\section*{Solution key: a delta-barrier grain boundary in a line of finite width}

\subsection*{Question}

A grain boundary in a free-electron metal line is modelled by the potential $S\,\delta(z)$ with $S>0$, where $z$ runs along the line. Its dimensionless strength is
\begin{equation}
s=\frac{mS}{\hbar^2 k_F}. \label{eq:s}
\end{equation}
For a line whose cross-section is treated as infinitely large, the mean transmission per mode is
\begin{equation}
\bar T(s)=1-s^2\ln\!\left(1+\frac{1}{s^2}\right). \label{eq:Tbar}
\end{equation}
Show where the infinite cross-section enters \eqref{eq:Tbar}. Drop this assumption for a square line of side $L$ with hard side walls, derive the first correction, and evaluate it for a strongly reflecting boundary.

\textbf{Data.} The boundary has $s=2$ and the line has $L=10$ nm. The line is a model metal with an assumed Fermi wavevector $k_F=14$ nm$^{-1}$ and an assumed effective mass equal to the free-electron mass. All numerical results below belong to this model.

\textbf{Conventions.} The potential between the walls is zero away from the boundary, and the Fermi energy measured from it is $\hbar^2k_F^2/2m$. This energy is held fixed when $L$ changes, so $k_F$ and $s$ are also fixed. The temperature is zero. A mode is one transverse standing wave; the two spin directions transmit equally, so spin cancels from every mean. The line continues on both sides of the boundary without further scattering.

\subsection*{(a) Transmission of one mode \hfill [4 marks]}

The hard walls give the transverse functions $\sin(n\pi x/L)\sin(m'\pi y/L)$ with integers $n,m'\ge 1$. Their transverse wavevector $q$ and longitudinal wavevector $k_z$ obey
\begin{equation}
q^2=\frac{\pi^2}{L^2}\,(n^2+m'^2),\qquad k_z^2=k_F^2-q^2. \label{eq:q}
\end{equation}
The barrier does not depend on $x$ or $y$. Its matrix element between two different transverse functions therefore vanishes by orthogonality, and each mode is a separate one-dimensional problem.

Let the longitudinal wave be $e^{ik_zz}+re^{-ik_zz}$ for $z<0$ and $te^{ik_zz}$ for $z>0$. Continuity at $z=0$ gives $1+r=t$. Integration of the Schr\"odinger equation across $z=0$ gives the jump of the derivative,
\begin{equation}
ik_z t-ik_z(1-r)=\frac{2mS}{\hbar^2}\,t. \label{eq:jump}
\end{equation}
With $r=t-1$ the left side is $2ik_z(t-1)$. Since $mS/\hbar^2=sk_F$,
\begin{equation}
t=\frac{1}{1+isk_F/k_z},\qquad |t|^2=\frac{k_z^2}{k_z^2+s^2k_F^2}. \label{eq:t}
\end{equation}
In terms of $x=q/k_F$, which from here on replaces the coordinate $x$, the transmission is
\begin{equation}
\tau(x)=\frac{1-x^2}{1+s^2-x^2},\qquad 0\le x\le 1. \label{eq:tau}
\end{equation}
This formula holds for every $L$. The size of the cross-section has not yet been used.

\subsection*{(b) Where the infinite cross-section enters \hfill [4 marks]}

The mean per mode is the sum of $\tau$ over the modes with $q\le k_F$, divided by their number:
\begin{equation}
M=\frac{\Sigma}{N(k_F)},\qquad \Sigma=\sum_{q\le k_F}\tau(q/k_F). \label{eq:M}
\end{equation}
By \eqref{eq:q} the modes form a square grid of spacing $\pi/L$ in the positive quarter of the transverse wavevector plane. The assumption of an infinite cross-section replaces the sum over this grid by an area integral. Each mode is given the area $(\pi/L)^2$, so that
\begin{equation}
N(q)\;\rightarrow\;\frac{L^2}{\pi^2}\,\frac{\pi q^2}{4}=\frac{q^2L^2}{4\pi}. \label{eq:wide}
\end{equation}
The fraction of modes between $x$ and $x+dx$ is then $2x\,dx$. With $w=1-x^2$,
\begin{equation}
M\;\rightarrow\;\int_0^1 2x\,\tau(x)\,dx=\int_0^1\frac{w}{w+s^2}\,dw
=1-s^2\ln\frac{1+s^2}{s^2}, \label{eq:mean}
\end{equation}
which is \eqref{eq:Tbar}. The assumption thus enters through the weight $2x$ and leaves the transmission of the single mode unchanged.

\subsection*{(c) Number of modes with hard walls \hfill [5 marks]}

Put $\rho=qL/\pi$. Then $N(q)$ is the number of pairs of positive integers inside or on a circle of radius $\rho$. Let $C(\rho)$ be the number of all integer points in this circle, with either sign and with zero allowed. They consist of the origin, the points on the four half-axes, and four equal quarters:
\begin{equation}
C(\rho)=1+4\lfloor\rho\rfloor+4N. \label{eq:C}
\end{equation}
Sierpi\'nski's theorem on the circle problem states that $C(\rho)=\pi\rho^2+O(\rho^{2/3})$ for large $\rho$. Solving \eqref{eq:C} for $N$, and using $\lfloor\rho\rfloor=\rho+O(1)$, gives
\begin{equation}
N(q)=\frac{\pi\rho^2}{4}-\rho+O(\rho^{2/3})
=\frac{q^2L^2}{4\pi}-\frac{qL}{\pi}+O(\rho^{2/3}). \label{eq:N}
\end{equation}
The first term is the area estimate \eqref{eq:wide}. The second is proportional to the perimeter $4L$. It arises because a standing wave with $n=0$ or $m'=0$ vanishes identically, so the points on the axes are not modes.

For small $\rho$ both $N$ and the two main terms are bounded. There is therefore a constant $B$ for which the error of the two main terms is at most $B(1+\rho^{2/3})$ at every $\rho\ge0$. This form is needed in part (d), where $N(q)$ is integrated from $q=0$.

\subsection*{(d) First correction to the mean \hfill [8 marks]}

The transmission \eqref{eq:tau} vanishes at $x=1$ and has the derivative
\begin{equation}
\tau'(x)=-\frac{2xs^2}{(1+s^2-x^2)^2}, \label{eq:dtau}
\end{equation}
which is negative for $0<x\le1$. Each term of the sum can thus be written as $\tau(x)=\int_x^1[-\tau'(y)]\,dy$. A given $y$ is reached by all modes with $q\le yk_F$, and summation over the modes gives
\begin{equation}
\Sigma=\int_0^1 N(yk_F)\,[-\tau'(y)]\,dy. \label{eq:layer}
\end{equation}
Insert \eqref{eq:N} and integrate by parts. The boundary terms vanish, since $\tau(1)=0$ and the powers of $y$ vanish at $y=0$:
\begin{equation}
\int_0^1y^2[-\tau']\,dy=\int_0^12y\,\tau\,dy=\bar T,\qquad
\int_0^1y[-\tau']\,dy=\int_0^1\tau\,dy\equiv J. \label{eq:parts}
\end{equation}
The new integral $J$ is the mean of the transmission with uniform weight in $x$. Write $\tau=1-s^2/(c^2-x^2)$ with $c=\sqrt{1+s^2}$. Since $\int_0^1dx/(c^2-x^2)=c^{-1}\operatorname{artanh}(1/c)$,
\begin{equation}
J(s)=1-\frac{s^2}{\sqrt{1+s^2}}\,\operatorname{artanh}\frac{1}{\sqrt{1+s^2}}. \label{eq:J}
\end{equation}

Let $R=k_FL/\pi$. The error of $N$ in \eqref{eq:layer} is at most $B(1+R^{2/3})$ over the whole range, and $-\tau'$ integrates to $\tau(0)=1/(1+s^2)$. The error of $\Sigma$ is therefore also $O(R^{2/3})$, and
\begin{equation}
\Sigma=\frac{k_F^2L^2}{4\pi}\,\bar T-\frac{k_FL}{\pi}\,J+O(R^{2/3}). \label{eq:Sigma}
\end{equation}
Divide \eqref{eq:Sigma} and $N(k_F)$ by $k_F^2L^2/4\pi$ and define $\varepsilon=4/(k_FL)$. The errors become $O(R^{-4/3})$, and
\begin{equation}
M=\frac{\bar T-\varepsilon J+O(R^{-4/3})}{1-\varepsilon+O(R^{-4/3})}. \label{eq:ratio}
\end{equation}
Expansion to first order in $\varepsilon$ gives the required result:
\begin{equation}
\boxed{\;M=\bar T(s)-\frac{4}{k_FL}\,\bigl[J(s)-\bar T(s)\bigr]+O(R^{-4/3})\;} \label{eq:result}
\end{equation}
The correction falls as $1/L$. The remainder falls faster, so the second term is the first correction for $L\to\infty$ at fixed $k_F$ and $s$.

\subsection*{(e) Sign and strong-reflection limit \hfill [4 marks]}

The bracket in \eqref{eq:result} is the difference of the two integrals in \eqref{eq:parts}:
\begin{equation}
J-\bar T=\int_0^1(y-y^2)\,[-\tau'(y)]\,dy>0. \label{eq:sign}
\end{equation}
Both factors are positive inside the interval for every $s>0$, so the first correction lowers the mean transmission. The perimeter term removes modes with uniform weight in $x$. Their mean transmission $J$ exceeds $\bar T$, and the modes that remain transmit less on average.

For $s\to\infty$ the transmission tends to $\tau\approx(1-x^2)/s^2$. The two means become
\begin{equation}
\bar T\to\frac{1}{s^2}\int_0^12x(1-x^2)\,dx=\frac{1}{2s^2},\qquad
J\to\frac{1}{s^2}\int_0^1(1-x^2)\,dx=\frac{2}{3s^2}. \label{eq:strong}
\end{equation}
Hence $(J-\bar T)/\bar T\to1/3$, and the relative first correction tends to $-4/(3k_FL)$. It stays finite although the transmission itself tends to zero.

\subsection*{(f) Size of the correction in the model line \hfill [5 marks]}

By \eqref{eq:s} the barrier strength is $S=s\hbar^2k_F/m=2.13$ eV\,nm. The two means at $s=2$ are
\begin{equation}
\bar T=0.10743,\qquad J=0.13918. \label{eq:values}
\end{equation}
With $k_FL=140$ the expansion parameter is $\varepsilon=0.0286$. The first correction is
\begin{equation}
\delta M=-\varepsilon(J-\bar T)=-0.00091, \label{eq:delta}
\end{equation}
and the corrected mean is $\bar T+\delta M=0.10652$. Relative to $\bar T$ the change is $-0.845$\,\%.

The ratio $(J-\bar T)/\bar T$ equals 0.296 at this $s$, compared with the limit $1/3$ from part (e).

The ratio rises with $s$ and levels off towards $1/3$, with the boundary of the model line at $s=2$ already on the flattening part of the curve. It is plotted against the barrier strength $s$ and does not depend on $L$; multiplied by $-\varepsilon$, it gives the relative first correction to the mean for a square line of any side length.

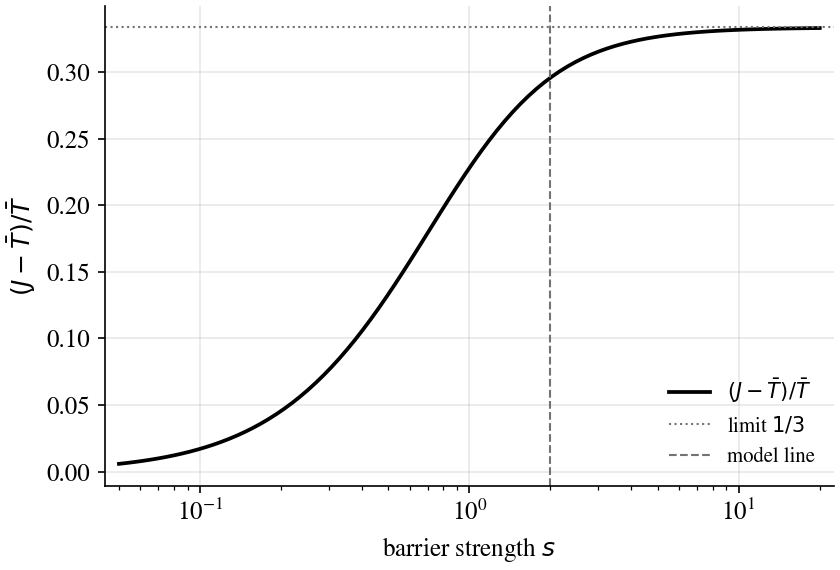

Equation \eqref{eq:delta} also gives the side length $L_p$ at which the first correction has the relative size $p$:
\begin{equation}
L_p=\frac{4}{p\,k_F}\,\frac{J-\bar T}{\bar T}. \label{eq:Lp}
\end{equation}
For $p=1$\,\% this length is 8.45 nm.

\subsection*{(g) Check by direct summation \hfill [4 marks]}

With $R=k_FL/\pi=44.56$, equations \eqref{eq:q} and \eqref{eq:tau} give the transmission of each open mode as
\begin{equation}
T_{nm'}=\frac{R^2-n^2-m'^2}{R^2-n^2-m'^2+s^2R^2}. \label{eq:direct}
\end{equation}
Summation over all pairs with $n^2+m'^2\le R^2$ uses neither an area integral nor an expansion in $\varepsilon$. The results are:
\begin{center}
\begin{tabular}{lccc}
\hline
 & number of modes & $\Sigma$ & mean $M$ \\
\hline
infinite cross-section & 1559.7 & 167.55 & 0.10743 \\
with perimeter terms & 1515.2 & 161.35 & 0.10652 \\
direct summation & 1515 & 161.40 & 0.10654 \\
\hline
\end{tabular}
\end{center}
In the second row the mean is the first-order result \eqref{eq:result}. The directly summed mean differs from $\bar T$ by $-0.00089$. Divided by $\delta M$, this shift is 0.980, which confirms the sign and the factor of the correction at this width.

\subsection*{(h) Consequence for the conductance \hfill [3 marks]}

At zero temperature and small voltage the Landauer formula gives the two-terminal conductance $G=(2e^2/h)\,\Sigma$. From \eqref{eq:Sigma}, its relative change at fixed $k_F$ is, to first order,
\begin{equation}
\frac{\delta G}{G}=-\varepsilon\,\frac{J}{\bar T}
=-\varepsilon-\varepsilon\,\frac{J-\bar T}{\bar T}. \label{eq:G}
\end{equation}
The first part is the loss of modes and the second is the lower mean transmission of those that remain. In the model line they amount to $-2.86$\,\% and $-0.845$\,\%, with the sum $-3.70$\,\%. The direct sum $\Sigma$ of part (g) lies 3.67\,\% below its value for an infinite cross-section.

The finite cross-section therefore changes the conductance more than the mean per mode. An answer that corrects $\Sigma$ but divides by the uncorrected number of modes obtains \eqref{eq:G} in place of the relative change of $M$, and loses the marks for the denominator in \eqref{eq:ratio}.

\subsection*{(i) Rectangular line of equal area \hfill [3 marks]}

Let the sides be $a$ and $b$ at a fixed ratio $a/b$. The grid spacings are $\pi/a$ and $\pi/b$, and the circle of part (c) becomes an ellipse. Van der Corput's theorem for smooth convex curves of nonvanishing curvature gives the same order of remainder. Removal of the points on the two axes yields
\begin{equation}
N(q)=\frac{q^2ab}{4\pi}-\frac{q(a+b)}{2\pi}+O(\rho^{2/3}),\qquad \rho=\frac{q\sqrt{ab}}{\pi}. \label{eq:rect}
\end{equation}
The steps of part (d) then hold with
\begin{equation}
\varepsilon=\frac{2(a+b)}{k_Fab}, \label{eq:epsrect}
\end{equation}
which is the perimeter divided by $k_F$ times the area. For $a=b=L$ it returns $4/(k_FL)$. For $a=2b$ and $ab=L^2$ it is larger than for the square by the factor $3/(2\sqrt2)$. The first correction to the mean is then $-0.00096$, or $-0.896$\,\% of $\bar T$.